Appendix: Response of the slow electron cooling time in a graphene channel on silicon dioxide

Question

A short current pulse heats the electrons of the channel. How does their late cooling time τ respond when one condition is changed: the electron–phonon coupling, the carrier density, the bath temperature or the optical-phonon lifetime?

Model and result

The excess temperatures θe (electrons) and θo (optical phonons) are measured from an acoustic bath held at temperature T by the oxide. They are small, so all coefficients are constant. Electrons lose heat through optical phonons alone. With heat capacities Ce, Co and coupling G per area, and phonon lifetime τo,

Ce dθe/dt = −G(θe − θo)
Co dθo/dt = G(θe − θo) − Co θo/τo.

Let r = Ce/Co and τe = Ce/G. Solutions proportional to exp(−t/τ) require

τ² − [τo(1 + r) + τe]τ + τeτo = 0.

The larger root is the late cooling time. For small τe it is

τ = τo(1 + r) + τe r/(1 + r) + O(τe²).

As τe → 0, τ therefore tends to τo(1 + Ce/Co), not to τe. Both systems then share one excess θ and store (Ce + Co)θ, but heat leaves at the rate Coθ/τo.

Prediction by reasoning

Each change leaves the other parameters fixed.

1. G doubled. The limit τo(1 + r) contains no G. Only the small correction is halved, so τ falls by about τe r/[2(1 + r)].

2. Carrier density n quadrupled. For linear bands with fourfold degeneracy and velocity v, n = EF²/(πħ²v²). To leading order in kBT/EF, Ce = 2πEF kB²T/(3ħ²v²), which grows as √n. Hence r doubles and the limit rises by the fraction r/(1 + r).

3. Bath warmed. For N optical modes per area of energy ħω, with x = ħω/(kBT),
Co = N kB x² eˣ/(eˣ − 1)².
Its logarithmic slope is d ln Co/d ln T = x coth(x/2) − 2, while that of Ce is 1. For x > 3, Co grows faster, r falls and the limit shortens, although the electrons store more heat per kelvin.

4. τo halved. The limit is halved.

Calculation

The assumed model parameters are EF = 0.2 eV, v = 10⁶ m/s, ħω = 0.18 eV, N = 5 × 10¹³ cm⁻², G = 700 W/(cm² K) and τo = 2 ps. At T = 300 K they give τe = 0.0493 ps and x = 6.96. The bath is warmed to 350 K, where x = 5.97 still exceeds 3. The last two columns use the larger root of the quadratic.

Case | r | τo(1 + r), ps | τ, ps | change of τ, %
Reference | 1.09 | 4.17 | 4.20 | 0
G doubled | 1.09 | 4.17 | 4.19 | -0.3
n quadrupled | 2.17 | 6.35 | 6.42 | 52.8
Bath warmed | 0.637 | 3.27 | 3.30 | -21.5
τo halved | 1.09 | 2.09 | 2.11 | -49.7

All four signs agree with the reasoning. In this model, doubling the electron–phonon coupling changes τ least, because the phonon lifetime and the heat-capacity ratio set the late decay.

How far can a stronger electron–phonon coupling shorten the late cooling time? The plot shows τ and τe against G on logarithmic axes, with T = 300 K, τo = 2 ps and the other parameters held at their reference values. At weak coupling τ falls as G grows, but it then levels off at the limit τo(1 + r) = 4.17 ps, while τe keeps falling; the reference G lies on this plateau.

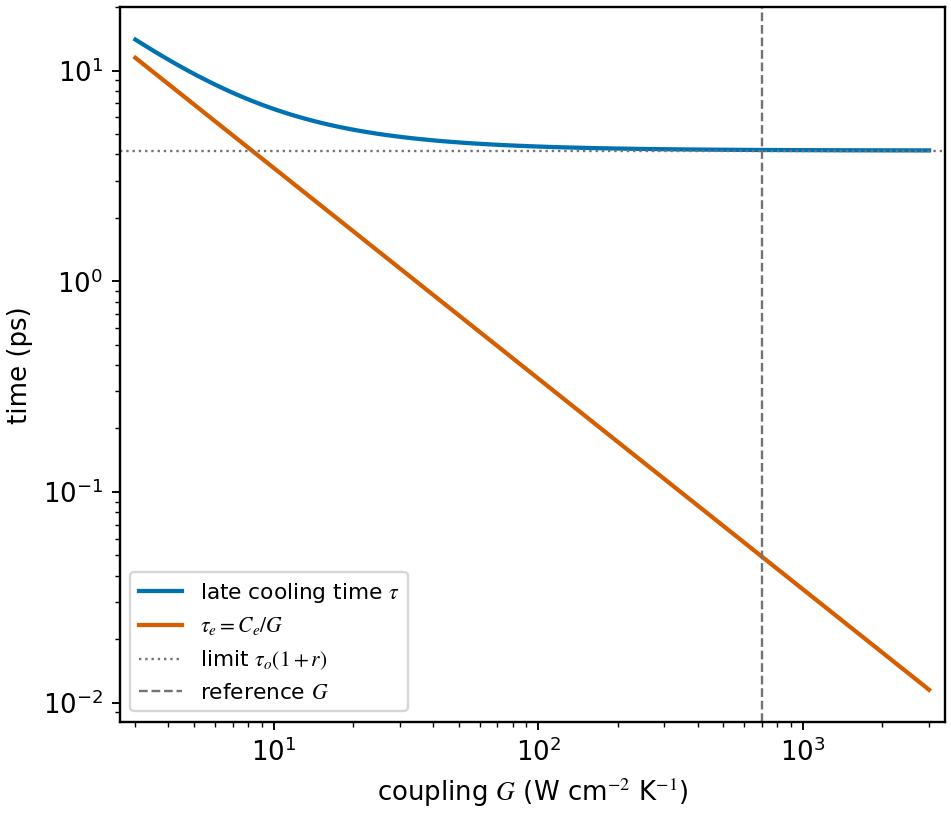

